# Squeezing epoxy under a circular die: the Stefan time

## Problem

A rigid circular die, 10 mm in diameter, is placed on liquid epoxy that covers a rigid, flat carrier. The epoxy pool is wider than the die and fills the gap under it out to the rim. The die stays parallel to the carrier and is pressed down with a constant force.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| die diameter | $D=2R$ | 10 mm |
| force on the film, die weight included | $F$ | 1 N |
| starting gap | $h_0$ | 100 µm |
| target gap | $h_1$ | 10 µm |
| intermediate gaps | $h_a,\ h_b$ | 50 µm, 20 µm |
| available press time | $t_d$ | 20 s |
| raised force for part (d) | $F_2$ | 3 N |
| epoxy viscosity (assumed) | $\eta$ | 5 Pa s |
| epoxy density (assumed) | $\rho$ | 1200 kg/m³ |

The viscosity and the density are assumed parameters of a model epoxy. All numerical results below belong to this model.

**Find**

- (a) the law for the thinning time, and the times at which the gap reaches $h_a$, $h_b$ and $h_1$;
- (b) the gap after the time $t_d$ under the force $F$;
- (c) the constant force that reaches $h_1$ in the time $t_d$;
- (d) the total time to $h_1$ if the force is $F$ up to $t_d$ and $F_2$ afterwards;
- (e) the peak pressure, the largest shear rate and the expelled volume;
- (f) the effect of the starting gap on the time;
- (g) the size of the pressure variation across the film and of the fluid acceleration, both left out in (a).

## Conventions and premises

- Cylindrical coordinates $r,z$. Carrier surface at $z=0$, lower face of the die at $z=h(t)$.
- Radial velocity $u$, vertical velocity $w$, positive upward.
- Closing speed $s=-\dot h>0$.
- $p$ is gauge pressure, measured from ambient. At the rim, $p(R)=0$.
- The epoxy is Newtonian and incompressible, with constant $\eta$. It does not slip on either surface.
- Gravity within the film and fluid acceleration are left out of the momentum balance.
- Pressure is first taken as uniform across the film. Part (g) removes this premise.
- $F$ is the force actually passed to the film.

## (a) Thinning law and times

**Step 1: volume balance.** Take the cylinder of radius $r$ under the die. Its volume shrinks at the rate $\pi r^2 s$. The same volume per time must cross its side:

$$2\pi r\int_0^h u\,dz=\pi r^2 s
\quad\Rightarrow\quad
\int_0^h u\,dz=\frac{rs}{2}.$$

**Step 2: velocity profile.** The radial balance of pressure and viscous stress is

$$\eta\,\frac{\partial^2u}{\partial z^2}=\frac{dp}{dr}.$$

Integrate twice with $u=0$ at $z=0$ and at $z=h$:

$$u=-\frac{1}{2\eta}\frac{dp}{dr}\,z(h-z).$$

Since $\int_0^h z(h-z)\,dz=h^3/6$, the flux per unit length of circumference is

$$\int_0^h u\,dz=-\frac{h^3}{12\eta}\frac{dp}{dr}.$$

**Step 3: pressure.** Equate this flux to $rs/2$:

$$\frac{dp}{dr}=-\frac{6\eta rs}{h^3},
\qquad
u=\frac{3rs}{h^3}\,z(h-z).$$

Integrate inward from the rim, where $p=0$:

$$p(r)=\frac{3\eta s}{h^3}\,(R^2-r^2).$$

The pressure is a paraboloid, highest on the axis.

The radial balance in step 2 has no in-plane viscous term. That term is $\eta\,\partial_r\left[\frac1r\partial_r(ru)\right]$. Because $u\propto r$ at fixed $z$, the bracket does not depend on $r$, and the term vanishes.

**Step 4: force.** The upward normal stress on the die is $p-2\eta\,\partial w/\partial z$. Incompressibility gives

$$\frac{\partial w}{\partial z}=-\frac1r\frac{\partial(ru)}{\partial r}=-\frac{6s}{h^3}\,z(h-z),$$

which is zero at $z=h$. Pressure alone therefore carries the load:

$$F=\int_0^R p\,2\pi r\,dr
=\frac{6\pi\eta s}{h^3}\left(\frac{R^4}{2}-\frac{R^4}{4}\right)
=\frac{3\pi\eta R^4}{2h^3}\,s.$$

**Step 5: time.** Solve for the closing speed:

$$-\frac{dh}{dt}=s=\frac{2Fh^3}{3\pi\eta R^4}.$$

Separate the variables and integrate from $h_0$ at time zero to $h$ at time $t$, with $F$ constant:

$$t=\frac{3\pi\eta R^4}{2F}\int_h^{h_0}\frac{dh'}{h'^3}.$$

The integral is $\frac12\left(h^{-2}-h_0^{-2}\right)$, so

$$\boxed{\,t=\frac{3\pi\eta R^4}{4F}\left(\frac1{h^2}-\frac1{h_0^2}\right)\,}$$

**Units.** Pa s · m⁴ / N = (N/m²) · s · m⁴ / N = m² s. Multiplied by 1/m², this gives s.

**Numbers.** The radius is half the diameter: $R$ = 5.0 mm. Write the prefactor as $A=3\pi\eta R^4/(4F)$:

$A$ = 3π × (5 Pa s) × (5.0 mm)⁴ / (4 × 1 N) = 7360 µm² s.

For the target gap the bracket is

1/(10 µm)² − 1/(100 µm)² = 0.00990 µm⁻².

The product is

$t_1$ = (7360 µm² s) × (0.00990 µm⁻²) = **72.9 s**.

The same law gives the other times. The closing speed follows from step 5.

| Gap (µm) | Time (s) | Closing speed (µm/s) |
|---|---|---|
| 100 | 0 | 67.9 |
| 50 | 2.21 | 8.49 |
| 20 | 17.7 | 0.543 |
| 10 | 72.9 | 0.0679 |

The last step, from 20 µm to 10 µm, takes 55.2 s. This is 75.8 % of the total time. The cause is $s\propto h^3$: halving the gap cuts the speed by a factor of 8.

**Scaling with die size.** At fixed $F$, $\eta$ and gaps, $t\propto R^4$, so doubling the diameter multiplies the time by 16. At fixed mean pressure $F/(\pi R^2)$, the force grows as $R^2$ and $t\propto R^2$. Doubling the diameter then multiplies the time by 4.

## (b) Gap after the available time

Solve the boxed law for $h$:

$$h(t)=\left(\frac1{h_0^2}+\frac{t}{A}\right)^{-1/2}.$$

The two terms at $t=t_d$ are

- $1/h_0^2$ = 1.00 × 10⁻⁴ µm⁻²;
- $t_d/A$ = (20 s) / (7360 µm² s) = 0.00272 µm⁻².

Their sum, raised to the power −1/2, gives

$h(t_d)$ = **18.8 µm**.

The gap is still above the target of 10 µm.

## (c) Force for the target in the available time

Solve the boxed law for the force, with $t=t_d$ and $h=h_1$:

$$F_c=\frac{3\pi\eta R^4}{4t_d}\left(\frac1{h_1^2}-\frac1{h_0^2}\right)=F\,\frac{t_1}{t_d}.$$

$F_c$ = (1 N) × (72.9 s) / (20 s) = **3.64 N**.

The second form holds because $Ft$ is fixed once $\eta$, $R$ and the two gaps are fixed.

## (d) Two-stage press

For a force that changes with time, step 5 still holds at each instant:

$$F(t)\,dt=-\frac{3\pi\eta R^4}{2}\,\frac{dh}{h^3}.$$

Integrate both sides:

$$\int_0^tF(t')\,dt'=\frac{3\pi\eta R^4}{4}\left(\frac1{h^2}-\frac1{h_0^2}\right).$$

Under the stated premises the impulse of the force fixes the gap; the order of the force levels does not matter.

- Impulse needed for $h_1$: $Ft_1$ = 72.9 N s.
- Impulse delivered by $t_d$: $Ft_d$ = (1 N) × (20 s) = 20 N s.
- Impulse still missing: 52.9 N s.

The second stage lasts

$$t_2=\frac{F(t_1-t_d)}{F_2},$$

$t_2$ = (52.9 N s) / (3 N) = 17.6 s.

The total time is $t_d+t_2$ = **37.6 s**, against 72.9 s with the force $F$ throughout.

How soon does each way of pressing bring the film to the target gap? The plot shows the gap on a logarithmic scale against time for the constant force $F$, the two-stage press and the constant force $F_c$ of part (c), all with a die diameter of 10 mm, a viscosity of 5 Pa s and a starting gap of 100 µm. The curve for $F_c$ meets the target line at $t_d$, while the two-stage curve bends away from the curve for $F$ at that time and reaches the target at 37.6 s, well before the 72.9 s needed with $F$ alone.

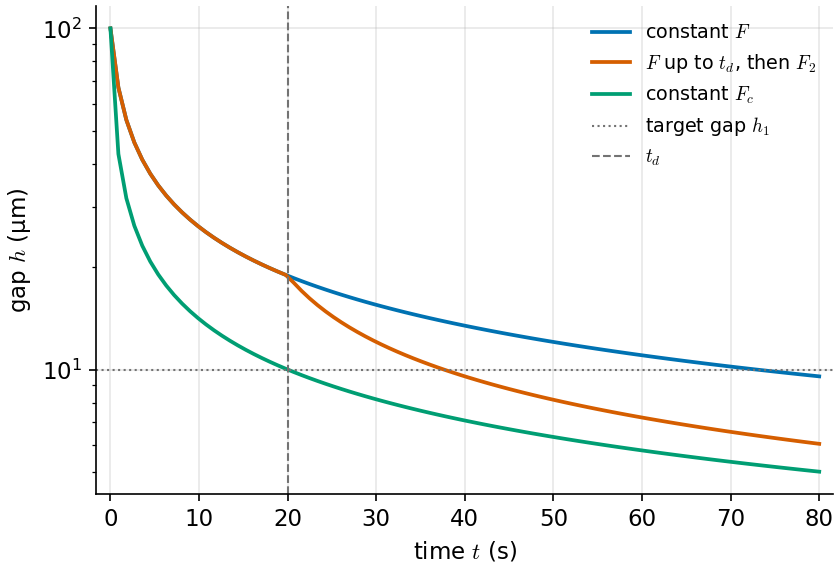

## (e) Pressure, shear rate and expelled volume

All values here refer to the constant force $F$ of part (a).

**Peak pressure.** On the axis, $p(0)=3\eta sR^2/h^3$. Insert $s$ from step 5:

$$p(0)=\frac{2F}{\pi R^2}.$$

This is twice the mean pressure $F/(\pi R^2)$. Viscosity and gap have dropped out, so the peak pressure stays constant while the film thins.

$p(0)$ = 2 × (1 N) / [π × (5.0 mm)²] = **25.5 kPa** above ambient.

**Largest shear rate.** From the velocity profile,

$$\frac{\partial u}{\partial z}=\frac{3rs}{h^3}(h-2z).$$

At a given time its magnitude is largest at the two surfaces and at the rim, where it equals $3Rs/h^2$. Insert $s$:

$$\dot\gamma_{\max}=\frac{2Fh}{\pi\eta R^3}.$$

This is proportional to $h$, so the largest value occurs at the start:

$\dot\gamma_{\max}(h_0)$ = 2 × (1 N) × (100 µm) / [π × (5 Pa s) × (5.0 mm)³] = **102 s⁻¹**.

The premise of constant viscosity is thus needed for shear rates from zero up to this value.

**Expelled volume.** The gap volume falls by

$$\Delta V=\pi R^2(h_0-h_1).$$

$\Delta V$ = π × (5.0 mm)² × (90 µm) = **7.07 mm³**.

This epoxy joins the pool outside the rim.

## (f) Effect of the starting gap

Let $h_0$ grow without bound in the boxed law. The time tends to a finite limit:

$$t_\infty=\frac{A}{h_1^2}.$$

$t_\infty$ = (7360 µm² s) / (10 µm)² = **73.6 s**.

The difference from the time found in (a) is

$$t_\infty-t_1=\frac{A}{h_0^2},$$

which is 0.736 s. Relative to $t_\infty$ it is $h_1^2/h_0^2$, or 1 %. Within the model, $t_\infty$ is an upper bound on the time for every starting gap above $h_1$.

## (g) Size of the omitted terms

**Pressure variation across the film.** The vertical velocity depends on $z$ and $t$ alone, so the vertical balance reads

$$\frac{\partial p}{\partial z}=\eta\frac{\partial^2w}{\partial z^2}.$$

Integrate from the die, where $\partial w/\partial z=0$:

$$p(r,z)-p(r,h)=\eta\frac{\partial w}{\partial z}=-\frac{6\eta s}{h^3}\,z(h-z).$$

The magnitude is largest at mid-gap, where it is $3\eta s/(2h)$. Divide by the peak pressure $3\eta sR^2/h^3$:

$$\frac{|\Delta p|_{\max}}{p(0)}=\frac{h^2}{2R^2}.$$

At the starting gap this ratio is **2.00 × 10⁻⁴**, and it falls as the film thins. The correction does not depend on $r$, so it leaves $\partial p/\partial r$ unchanged. If the rim condition $p=0$ is set at the edge of the die's lower face, the force law is unchanged too.

**Fluid acceleration.** Write $s=Kh^3$ with $K=2F/(3\pi\eta R^4)$, a constant. Then

$$u=3Krz(h-z),\qquad w=-K(3hz^2-2z^3).$$

The radial acceleration of a fluid element is

$$a_r=\frac{\partial u}{\partial t}+u\frac{\partial u}{\partial r}+w\frac{\partial u}{\partial z}.$$

With $\dot h=-Kh^3$ and $q=z/h$, the three terms, each divided by $K^2rh^4$, are

- $-3q$;
- $9q^2(1-q)^2$;
- $-3(3q^2-2q^3)(1-2q)$.

Their sum gives

$$a_r=-K^2rh^4\,g(q),\qquad g(q)=3q(1-q)(1+q-q^2).$$

The derivative is

$$g'(q)=3(2q-1)(2q^2-2q-1).$$

The last factor is negative for $0\le q\le1$. So $g$ rises up to $q=1/2$ and falls beyond it, and its maximum is $g(1/2)=15/16$.

The viscous term has the magnitude $\eta\,|\partial^2u/\partial z^2|=6\eta Kr$. The ratio of the omitted term to the viscous term is therefore bounded by

$$\frac{\rho|a_r|}{6\eta Kr}\le\frac{5}{32}\,\frac{\rho Kh^4}{\eta}=\frac{5}{32}\,\frac{\rho hs}{\eta}.$$

The bound is proportional to $h^4$ and is largest at the start:

(5/32) × (1200 kg/m³) × (100 µm) × (67.9 µm/s) / (5 Pa s) = **2.55 × 10⁻⁷**.

The unit check is (kg/m³) · m · (m/s) / (Pa s) = 1, since Pa s = kg/(m s). This estimate evaluates the acceleration on the flow of part (a); it does not describe the start of the motion from rest.

## Results

| Part | Quantity | Value |
|---|---|---|
| (a) | time from 100 µm to 10 µm | 72.9 s |
| (b) | gap after 20 s | 18.8 µm |
| (c) | force for 10 µm in 20 s | 3.64 N |
| (d) | total time, two-stage press | 37.6 s |
| (e) | peak gauge pressure | 25.5 kPa |
| (e) | largest shear rate | 102 s⁻¹ |
| (e) | expelled volume | 7.07 mm³ |
| (f) | upper bound on the time to 10 µm | 73.6 s |
| (g) | largest relative pressure variation across the film | 2.00 × 10⁻⁴ |
| (g) | bound on acceleration term over viscous term | 2.55 × 10⁻⁷ |